## How does the best H₂ fraction respond to a change in the reactor?

**Question.** An H₂–O₂ feed with H₂ fraction $x$ oxidises silicon at 700 °C and 130 Pa. Predict how the best $x$ and the radical multiplication respond when, one at a time,

1. the O-atom wall-loss frequency $L_O$ is halved,
2. the pressure is halved,
3. the H-atom wall-loss frequency $L_H$ is doubled.

The feed is retuned to its best $x$ after each change.

### Model

$$\mathrm{H+O_2\xrightarrow{k_1}OH+O},\quad \mathrm{O+H_2\xrightarrow{k_2}OH+H},\quad \mathrm{OH+H_2\to H_2O+H}$$

Radicals are dilute, the feed is undepleted, and the total gas density is $n=p/(k_BT)$. H and O are also lost at the wall, with frequencies independent of $x$ and pressure. OH has no loss other than its reaction with H₂. Other reactions are left out.

An O atom reacts with H₂ before reaching the wall with probability

$$P=\frac{x}{x+q},\qquad q=\frac{L_O}{k_2n}.$$

Each H + O₂ event consumes one H. Its OH returns one H, and its O returns two with probability $P$. The mean net gain is therefore $2P$, and radicals multiply if

$$B(x)=2k_1n\,\frac{x(1-x)}{x+q}>L_H .$$

$B$ is thus the H wall loss that the chain can just offset. Setting $dB/dx=0$ gives $x^2+2qx-q=0$, whose positive root is

$$x^*=\sqrt{q^2+q}-q=\frac{1}{1+\sqrt{1+1/q}} .$$

Since $B$ vanishes at $x=0$ and $x=1$ and is positive between them, this is the maximum. The stationarity condition also reads $x^*(1-x^*)/(x^*+q)=1-2x^*$, so

$$B^*=2k_1n(1-2x^*)>L_H$$

is the condition for multiplication at the best feed.

### Prediction by reasoning

The second form of $x^*$ rises with $q$ and stays below 1/2.

1. **Halved $L_O$:** $q$ halves, so $x^*$ falls. At every $x$ the denominator $x+q$ shrinks, but by less than half. $B^*$ therefore rises by less than a factor of 2.
2. **Halved pressure:** $q$ doubles, so $x^*$ rises. The prefactor $n$ halves, and the larger $q$ lowers $B$ further, by less than another factor of 2. $B^*$ falls to between 1/4 and 1/2 of its value.
3. **Doubled $L_H$:** $q$ does not contain $L_H$, so $x^*$ and $B^*$ stay put. The margin $B^*/L_H$ halves.

### Calculation

The assumed model parameters are $k_1$ = 5 × 10⁻¹⁴ cm³/s, $k_2$ = 10⁻¹³ cm³/s, $L_O$ = 400 s⁻¹ and $L_H$ = 120 s⁻¹. They give $q$ = 0.413. O + H₂ is slow here in the sense that, at the best feed, an O atom is more likely to reach the wall than to react.

| Case | $q$ | $x^*$ | $B^*$ (s⁻¹) | $B^*/L_H$ |
|---|---|---|---|---|
| Starting point | 0.413 | 0.351 | 288 | 2.40 |
| $L_O$ halved | 0.207 | 0.293 | 401 | 3.34 |
| Pressure halved | 0.827 | 0.402 | 94.6 | 0.789 |
| $L_H$ doubled | 0.413 | 0.351 | 288 | 1.20 |

**Answer.** Halving $L_O$ multiplies $B^*$ by 1.39 and calls for a leaner H₂ feed. Halving the pressure multiplies $B^*$ by 0.328 and calls for a richer one. The margin then drops below 1, so no H₂ fraction sustains multiplication in this model. Doubling $L_H$ leaves the best feed unchanged, and the radicals still multiply.

$B(x)$ at the starting point is compared with $B(x)$ for halved $L_O$ and for halved pressure, all at 700 °C with the same $k_1$ and $k_2$; the horizontal lines mark $L_H$ and its doubled value. The half-pressure curve stays below both lines at every $x$. The other two rise above both lines over a range of feeds, which is wider for halved $L_O$.

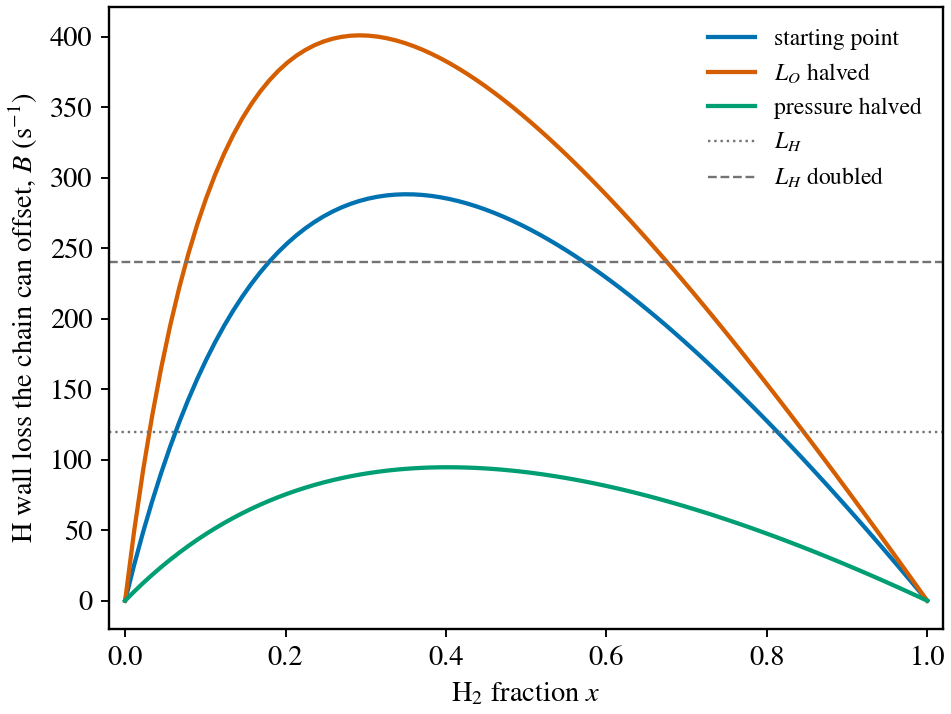

